# Square-root transformation and preconditioning of the generalised Poisson operator

**Conventions.** Gaussian units. The domain is all of three-dimensional space. Potentials are real, vanish at infinity and have finite $\int|\nabla\phi|^2d^3r$. The scalar product is $\langle f,g\rangle=\int fg\,d^3r$.

The permittivity $\varepsilon(\mathbf r)$ is a smooth scalar function, independent of the field, with infimum $\varepsilon_{\min}>0$ and supremum $\varepsilon_{\max}$. It tends to a constant at infinity, and its first and second derivatives decay at least exponentially. The generalised Poisson equation $\nabla\cdot(\varepsilon\nabla\phi)=-4\pi\rho$ is written

$$A\phi=4\pi\rho,\qquad A=-\nabla\cdot\varepsilon\nabla. \tag{1}$$

The bare Laplacian is taken with a minus sign:

$$L=-\nabla^2,\qquad (L^{-1}f)(\mathbf r)=\int\frac{f(\mathbf r')}{4\pi|\mathbf r-\mathbf r'|}\,d^3r'.$$

Integration by parts gives $\langle f,Ag\rangle=\int\varepsilon\,\nabla f\cdot\nabla g\,d^3r$, so $A$ and $L$ are symmetric and positive definite.

A preconditioner is a symmetric positive definite operator $P$ whose inverse is applied to (1). The ends $\lambda_{\min}$, $\lambda_{\max}$ of the spectrum of $P^{-1}A$ are the infimum and supremum of the Rayleigh quotient

$$\Lambda_P[\phi]=\frac{\langle\phi,A\phi\rangle}{\langle\phi,P\phi\rangle}.$$

The condition number is $\kappa_P=\lambda_{\max}/\lambda_{\min}$.

## Problem 1. Removing the first derivative

Put $s=\sqrt\varepsilon$ and $\psi=s\phi$. Find the equation for $\psi$ and factorise $A$.

**Solution.** The flux is

$$\varepsilon\nabla\phi=s^2\nabla(\psi/s)=s\nabla\psi-\psi\nabla s.$$

In its divergence the two terms $\nabla s\cdot\nabla\psi$ cancel:

$$\nabla\cdot(\varepsilon\nabla\phi)=s\nabla^2\psi-\psi\nabla^2s.$$

Divide by $s$ and use (1):

$$\nabla^2\psi-q\psi=-\frac{4\pi\rho}{\sqrt\varepsilon},\qquad q=\frac{\nabla^2\sqrt\varepsilon}{\sqrt\varepsilon}=\frac{\nabla^2\varepsilon}{2\varepsilon}-\frac{|\nabla\varepsilon|^2}{4\varepsilon^2}. \tag{2}$$

With $s$ and $q$ acting by multiplication,

$$A=s\,(L+q)\,s. \tag{3}$$

For spherical $\varepsilon$, $q=(rs)''/(rs)$, where primes on radial functions denote $d/dr$.

## Problem 2. Dropping $q$

Define $M$ by dropping $q$ from (3). Invert it, find where it coincides with $A$, and decide whether $\tilde\phi=M^{-1}4\pi\rho$ equals the true potential there.

**Solution.** $M=sLs$ is symmetric, and $\langle\phi,M\phi\rangle=\int|\nabla(s\phi)|^2d^3r$ makes it positive definite. Inverting factor by factor and subtracting from (3),

$$M^{-1}=\varepsilon^{-1/2}L^{-1}\varepsilon^{-1/2},\qquad A-M=\varepsilon q. \tag{4}$$

Applying $M^{-1}$ takes one vacuum Poisson solution and two multiplications. The difference $A-M$ is a multiplication that vanishes wherever $\nabla^2s=0$. Hence **$M$ and $A$ coincide in every region of constant $\varepsilon$**. If $\varepsilon$ is constant everywhere, $M^{-1}=A^{-1}$.

In general

$$\tilde\phi(\mathbf r)=\int\frac{\rho(\mathbf r')\,d^3r'}{s(\mathbf r)\,s(\mathbf r')\,|\mathbf r-\mathbf r'|},\qquad 4\pi\rho-A\tilde\phi=-\varepsilon q\,\tilde\phi.$$

So $\tilde\phi$ satisfies the differential equation in each region of constant $\varepsilon$. Its error, $\phi-\tilde\phi=-A^{-1}(\varepsilon q\tilde\phi)$, need not vanish there, because $A^{-1}$ is nonlocal.

To see this, take spherical $\varepsilon$ and a charge $Q$ spread evenly on the sphere $r=a$. For $r\ge a$, Gauss's law and the integral for $\tilde\phi$ give

$$\phi(r)=Q\int_r^\infty\frac{dt}{\varepsilon(t)\,t^2},\qquad \tilde\phi(r)=\frac{Q}{s(a)\,s(r)\,r}. \tag{5}$$

At large $r$, $\phi\to Q/[s(\infty)^2r]$, so $\tilde\phi/\phi\to s(\infty)/s(a)$. For $s(a)\ne s(\infty)$ one application of $M^{-1}$ misses the far potential by this factor, and iteration is needed.

## Problem 3. The bare Laplacian as preconditioner

Find $\kappa_L$. For spherical $\varepsilon$, find the spectrum of $L^{-1}A$.

**Solution.** The quotient

$$\Lambda_L[\phi]=\frac{\int\varepsilon|\nabla\phi|^2d^3r}{\int|\nabla\phi|^2d^3r}$$

is a mean of $\varepsilon$ with non-negative weight. It lies between $\varepsilon_{\min}$ and $\varepsilon_{\max}$, so on any subspace of potentials

$$\kappa_L\le\frac{\varepsilon_{\max}}{\varepsilon_{\min}}. \tag{6}$$

A trial function confined to a small ball gives a quotient as close as desired to $\varepsilon$ at the centre of the ball. On the full space, (6) is therefore an equality.

For spherical $\varepsilon$ and $\phi$, let $\chi=L^{-1}A\phi$. Then $(r^2\chi')'=(r^2\varepsilon\phi')'$. Both fluxes vanish at the origin, so

$$\chi'=\varepsilon(r)\,\phi'.$$

Thus $L^{-1}A$ multiplies the radial field by $\varepsilon(r)$. The spectrum of multiplication by a continuous function is the closure of its range. The spectrum fills the whole interval $[\varepsilon_{\min},\varepsilon_{\max}]$.

## Problem 4. Counting conjugate-gradient steps

The preconditioned conjugate-gradient method starts from $\phi^{(0)}=0$ and the residual $d_0=4\pi\rho$. With $z_n=P^{-1}d_n$ and $p_0=z_0$, it iterates

$$\alpha_n=\frac{\langle d_n,z_n\rangle}{\langle p_n,Ap_n\rangle},\qquad \phi^{(n+1)}=\phi^{(n)}+\alpha_np_n,\qquad d_{n+1}=d_n-\alpha_nAp_n,$$

$$\beta_n=\frac{\langle d_{n+1},z_{n+1}\rangle}{\langle d_n,z_n\rangle},\qquad p_{n+1}=z_{n+1}+\beta_np_n.$$

Measure the error in the norm $\|f\|_A^2=\langle f,Af\rangle$. For symmetric positive definite $A$ and $P$, and without rounding, the minimisation theorem of the method states

$$E_n\equiv\frac{\|\phi-\phi^{(n)}\|_A}{\|\phi\|_A}\le\max_\lambda|F_n(\lambda)|. \tag{7}$$

Here $F_n$ is any polynomial of degree at most $n$ with $F_n(0)=1$, and $\lambda$ runs over the spectrum of $P^{-1}A$.

(a) For $\kappa=\kappa_P>1$, find a number of steps that guarantees $E_n\le\delta$, with $0<\delta<1$. (b) Find the work per step for $P=M$.

**Solution.** (a) Use the Chebyshev polynomial $T_n$:

$$F_n(\lambda)=T_n\!\left(\frac{\lambda_{\max}+\lambda_{\min}-2\lambda}{\lambda_{\max}-\lambda_{\min}}\right)\Big/\,T_n\!\left(\frac{\kappa+1}{\kappa-1}\right).$$

On the spectrum the numerator has modulus at most 1. Put $y=(\sqrt\kappa+1)/(\sqrt\kappa-1)$. Then $(\kappa+1)/(\kappa-1)=\tfrac12(y+y^{-1})$, and the denominator equals $\tfrac12(y^n+y^{-n})>\tfrac12y^n$. Hence

$$E_n\le2y^{-n},\qquad E_n\le\delta\quad\text{for}\quad n\ge\frac{\ln(2/\delta)}{\ln y}. \tag{8}$$

Since $\ln y=2\,\mathrm{artanh}(\kappa^{-1/2})>2/\sqrt\kappa$, any $n\ge\tfrac12\sqrt\kappa\,\ln(2/\delta)$ suffices. With (6), the bare Laplacian reaches the tolerance for any source once

$$n\ge\frac12\sqrt{\frac{\varepsilon_{\max}}{\varepsilon_{\min}}}\;\ln\frac2\delta.$$

(b) From $Mz_n=d_n$ and (4), $Az_n=d_n+\varepsilon qz_n$. Therefore

$$Ap_{n+1}=d_{n+1}+\varepsilon q\,z_{n+1}+\beta_nAp_n.$$

Once $q$ is known, a step needs one application of $L^{-1}$, multiplications and scalar products, and no further differentiation. Both preconditioners thus use one vacuum Poisson solution per step.

## Problem 5. Clustering of the spectrum

Show that the spectrum of $M^{-1}A$ can accumulate at no point other than 1. Deduce that $E_n^{1/n}\to0$ for $P=M$.

**Solution.** By (3), $A\phi=\lambda M\phi$ is equivalent to

$$q\psi=\mu L\psi,\qquad \mu=\lambda-1. \tag{9}$$

The $\mu$ are the eigenvalues of the symmetric operator $K=L^{-1/2}qL^{-1/2}$, with eigenfunctions $L^{1/2}\psi$. The kernel of $L^{-1}$ gives

$$H^2\equiv\operatorname{tr}K^2=\operatorname{tr}\,(qL^{-1}qL^{-1})=\iint\frac{q(\mathbf r)\,q(\mathbf r')}{16\pi^2|\mathbf r-\mathbf r'|^2}\,d^3r\,d^3r'.$$

The integral is finite: $q$ is bounded and decays exponentially, and the inverse-square singularity is integrable in three dimensions. So $K$ is a Hilbert–Schmidt operator. Its nonzero spectrum consists of eigenvalues with $\sum_k\mu_k^2=H^2$.

For any $\eta>0$, at most $H^2/\eta^2$ eigenvalues then have $|\lambda-1|\ge\eta$. All eigenvalues $\lambda_k$ are positive because $A$ and $M$ are. As they cannot accumulate at 0, $\lambda_{\min}>0$.

Order the eigenvalues by decreasing $|\mu_k|$ and insert in (7)

$$F_n(\lambda)=\prod_{k=1}^n\left(1-\frac{\lambda}{\lambda_k}\right).$$

This polynomial vanishes at the first $n$ eigenvalues. At any remaining point $\lambda=1+\mu$ of the spectrum, $|\mu|\le|\mu_k|$ for $k\le n$, so each factor obeys

$$\left|1-\frac\lambda{\lambda_k}\right|=\frac{|\mu_k-\mu|}{\lambda_k}\le\frac{2|\mu_k|}{\lambda_{\min}}.$$

The inequality of the arithmetic and geometric means gives $\prod_{k\le n}|\mu_k|\le(H^2/n)^{n/2}$. Hence

$$E_n\le\left(\frac{2H}{\lambda_{\min}\sqrt n}\right)^{n}. \tag{10}$$

The mean reduction factor per step, $E_n^{1/n}$, tends to zero: the convergence is superlinear. The argument does not carry over to $P=L$ with the continuous spectrum of Problem 3.

## Problem 6. Condition number for a spherical cavity

Let $\varepsilon$ be spherical.

(a) Show that spherical trial functions determine $\kappa_M$.

(b) Let $s$ rise from $s_-$ to $s_+$ across the shell $R-w\le r\le R+w$, with $w<R$. Keep $R$, $s_\pm$, $\varepsilon_{\min}$ and $\varepsilon_{\max}$ fixed. Show that $\kappa_M$ grows without bound as $w\to0$.

**Solution.** (a) Equation (9) separates with $\psi=u(r)Y_{lm}/r$, where $Y_{lm}$ is a real spherical harmonic and $u(0)=0$. In the sector $l$,

$$\Lambda_M-1=\frac{\int_0^\infty q\,u^2\,dr}{\int_0^\infty\left[u'^2+l(l+1)\,u^2/r^2\right]dr}.$$

Rapidly oscillating $u$ bring this ratio arbitrarily close to zero. Its supremum is therefore non-negative and its infimum non-positive. At fixed $u$, raising $l$ enlarges the denominator and moves the ratio towards zero. Both ends of the spectrum belong to $l=0$.

(b) Fix a potential $f$ that equals 1 for $r\le2R$, and put $J=\int|\nabla f|^2d^3r$.

The trial function $\phi=f/s$ has $\varepsilon|\nabla\phi|^2=|\nabla f-f\nabla\ln s|^2$ and $\langle\phi,M\phi\rangle=J$. Keeping just the shell in the numerator,

$$\lambda_{\max}\ge\frac1J\int_{\rm shell}|\nabla\ln s|^2d^3r.$$

The trial function $\phi=f$ has $\langle\phi,A\phi\rangle\le\varepsilon_{\max}J$. Keeping just the shell in the denominator,

$$\lambda_{\min}\le\frac{\varepsilon_{\max}J}{\int_{\rm shell}|\nabla s|^2d^3r}.$$

Let a radial function $g$ change by $\Delta g$ across the shell, of thickness $2w$. The Cauchy–Schwarz inequality gives

$$\int_{\rm shell}|\nabla g|^2d^3r\ge4\pi(R-w)^2\,\frac{(\Delta g)^2}{2w}.$$

Apply this to $g=\ln s$ and $g=s$:

$$\kappa_M\ge\frac1{\varepsilon_{\max}}\left[\frac{2\pi(R-w)^2\,(s_+-s_-)\ln(s_+/s_-)}{wJ}\right]^2. \tag{11}$$

So $\kappa_M$ grows at least as $w^{-2}$, while the bound (6) on $\kappa_L$ does not depend on $w$.

## Problem 7. A radial grid that keeps the factorisation

Take radii $r_1<\dots<r_N$ and $r_{N+1}=\infty$, with $s_i=s(r_i)$, $\phi_i=\phi(r_i)$ and $\phi_{N+1}=0$. Let $\phi$ be constant inside $r_1$ and linear in $1/r$ between neighbouring radii. Give the shell from $r_i$ to $r_{i+1}$ the permittivity $s_is_{i+1}$.

Construct the matrices $\mathsf L$, $\mathsf A$, $\mathsf M$ and show that $\mathsf A-\mathsf M$ is diagonal. Find the eigenvalues of $\mathsf L^{-1}\mathsf A$, and solve for a charge $Q$ on the innermost sphere.

**Solution.** Put $c_i=(1/r_i-1/r_{i+1})^{-1}$, so that $c_N=r_N$, and set $c_0=0$. Shell $i$ contributes $4\pi c_i(\phi_i-\phi_{i+1})^2$ to $\int|\nabla\phi|^2d^3r$. Define symmetric matrices by

$$\boldsymbol\phi^{\mathsf T}\mathsf L\boldsymbol\phi=\sum_{i=1}^Nc_i(\phi_i-\phi_{i+1})^2,\qquad \boldsymbol\phi^{\mathsf T}\mathsf A\boldsymbol\phi=\sum_{i=1}^Nc_is_is_{i+1}(\phi_i-\phi_{i+1})^2.$$

Equation (1) makes $\frac1{8\pi}\langle\phi,A\phi\rangle-\langle\rho,\phi\rangle$ stationary. With charges $b_i$ on the spheres, this functional is $\tfrac12\boldsymbol\phi^{\mathsf T}\mathsf A\boldsymbol\phi-\mathbf b^{\mathsf T}\boldsymbol\phi$, so $\mathsf A\boldsymbol\phi=\mathbf b$. The iteration of Problem 4 applies with $d_0=\mathbf b$ and the Euclidean scalar product.

Let $\mathsf S=\operatorname{diag}(s_1,\dots,s_N)$ and $\mathsf M=\mathsf{SLS}$. Both $\mathsf A$ and $\mathsf M$ are tridiagonal, with the same off-diagonal elements $-c_is_is_{i+1}$. Their difference is diagonal:

$$(\mathsf A-\mathsf M)_{ii}=s_i\left[c_i(s_{i+1}-s_i)+c_{i-1}(s_{i-1}-s_i)\right].$$

This is the grid form of $\varepsilon q=s\nabla^2s$. It vanishes where $s$ has the same value at a node and its neighbours.

A unit charge on sphere $j$ produces the vacuum potential $1/\max(r_i,r_j)$ on sphere $i$. Hence

$$(\mathsf L^{-1})_{ij}=\frac1{\max(r_i,r_j)},\qquad (\mathsf M^{-1})_{ij}=\frac1{s_is_j\max(r_i,r_j)}.$$

The quadratic forms of $\mathsf L$ and $\mathsf A$ are both diagonal in the differences $\phi_i-\phi_{i+1}$. The eigenvalues of $\mathsf L^{-1}\mathsf A$ are therefore the shell permittivities $s_is_{i+1}$.

For $\mathbf b=(Q,0,\dots,0)^{\mathsf T}$, summing the first $i$ equations gives $c_is_is_{i+1}(\phi_i-\phi_{i+1})=Q$. Thus

$$\phi_j=Q\sum_{i=j}^N\frac1{c_is_is_{i+1}}. \tag{12}$$

## Problem 8. An erf cavity in a model solvent

Model the solvent as a continuum with an assumed ratio $\varepsilon_s=$ 78 of solvent to cavity permittivity:

$$\varepsilon(r)=1+(\varepsilon_s-1)\left[1+\tfrac12\operatorname{erf}\frac{r-R}{w}-\tfrac12\operatorname{erf}\frac{r+R}{w}\right].$$

The second error function makes $\varepsilon$ even in $r$ and hence smooth at the origin. Assume a radius $R=$ 2.0 Å and a wall width $w=$ 0.4 Å. Spread one elementary charge $Q$ on the sphere $a=R-4w$. Use the grid of Problem 7 with $N=$ 41 equally spaced radii from $a$ to $R+4w$. All results below belong to this model.

(a) Find both condition numbers and the step counts (8) for $\delta=$ 1 × 10⁻⁵.

(b) Run eight steps with each preconditioner.

(c) Find the electrostatic solvation energy.

(d) Repeat the calculation of $\kappa_M$ for an assumed thinner wall, $w=$ 0.1 Å.

**Solution.** (a) The profile rises from $\varepsilon(0)$ to $\varepsilon_s$, with $\varepsilon(0)-1=(\varepsilon_s-1)\operatorname{erfc}(R/w)=$ 1.2 × 10⁻¹⁰. The largest and smallest shell permittivities give $\kappa_L=$ 78.0, in agreement with (6).

By Problem 6(a), the radial problem suffices for $\kappa_M$. Diagonalising $\mathsf A\boldsymbol\phi=\lambda\mathsf M\boldsymbol\phi$ gives:

- three largest eigenvalues 10.2, 1.37 and 1.13;
- smallest eigenvalue 0.477;
- all other $N-4$ eigenvalues between 0.964 and 1.07.

Hence $\kappa_M=$ 21.4, smaller than $\kappa_L$. The bound (8) guarantees the tolerance after 54 steps with $\mathsf L$ and after 28 steps with $\mathsf M$.

(b) By (5), a single application of $M^{-1}$ overestimates the far potential by the factor $s(\infty)/s(a)=$ 8.83. The iteration gives the following errors, measured against (12).

| $n$ | $E_n$ with $\mathsf L$ | $E_n$ with $\mathsf M$ |
|---|---|---|
| 2 | 0.64 | 0.062 |
| 4 | 0.30 | 0.0029 |
| 6 | 0.17 | 3.8 × 10⁻⁶ |
| 8 | 0.098 | 8.7 × 10⁻¹⁰ |

After eight steps the error with $\mathsf L$ still exceeds one hundredth. With $\mathsf M$ it is already below $\delta$, in fewer steps than (8) guarantees. The bound (8) uses just the two ends of the spectrum. The polynomial in (7) can instead place one root on each outlying eigenvalue and its remaining roots in the cluster around 1.

Compared with the bounds $2y^{-n}$ of (8), which are straight lines on the logarithmic scale of the figure, the tabulated errors behave very differently for the two preconditioners ($\varepsilon_s=$ 78, $R=$ 2.0 Å, $w=$ 0.4 Å). With $\mathsf L$ the error stays within a small factor of its bound. With $\mathsf M$ it falls ever more steeply, the superlinear convergence of Problem 5, and reaches 8.7 × 10⁻¹⁰ at $n=8$, where the bound is still 0.060.

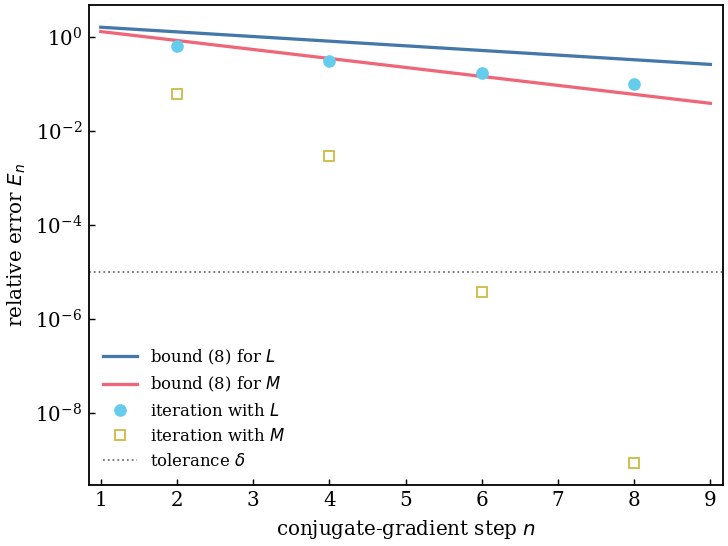

(c) Define $\Delta G$ as the energy $\tfrac12Q\phi(a)$ minus its vacuum value. By (5),

$$\Delta G=\frac{Q^2}2\int_a^\infty\left(\frac1{\varepsilon(r)}-1\right)\frac{dr}{r^2}.$$

Quadrature gives −5.228 eV. On the grid, $\Delta G=\tfrac12Q(\phi_1-Q/a)$, and (12) gives −5.246 eV, within one percent of the integral. The eighth iterate gives −5.246 eV with $\mathsf M$ and −5.367 eV with $\mathsf L$.

(d) Rebuild the grid between $R-4w$ and $R+4w$ for the thinner wall. The spectrum of $\mathsf M^{-1}\mathsf A$ now runs from 0.159 to 37.3, so $\kappa_M=$ 234. This exceeds $\varepsilon_s$ and hence $\kappa_L$, as (11) requires for a sufficiently thin wall.

Which preconditioner has the smaller condition number thus depends on the wall width. The clustering at 1 and the superlinear bound (10) hold for $M$ at every $w>0$.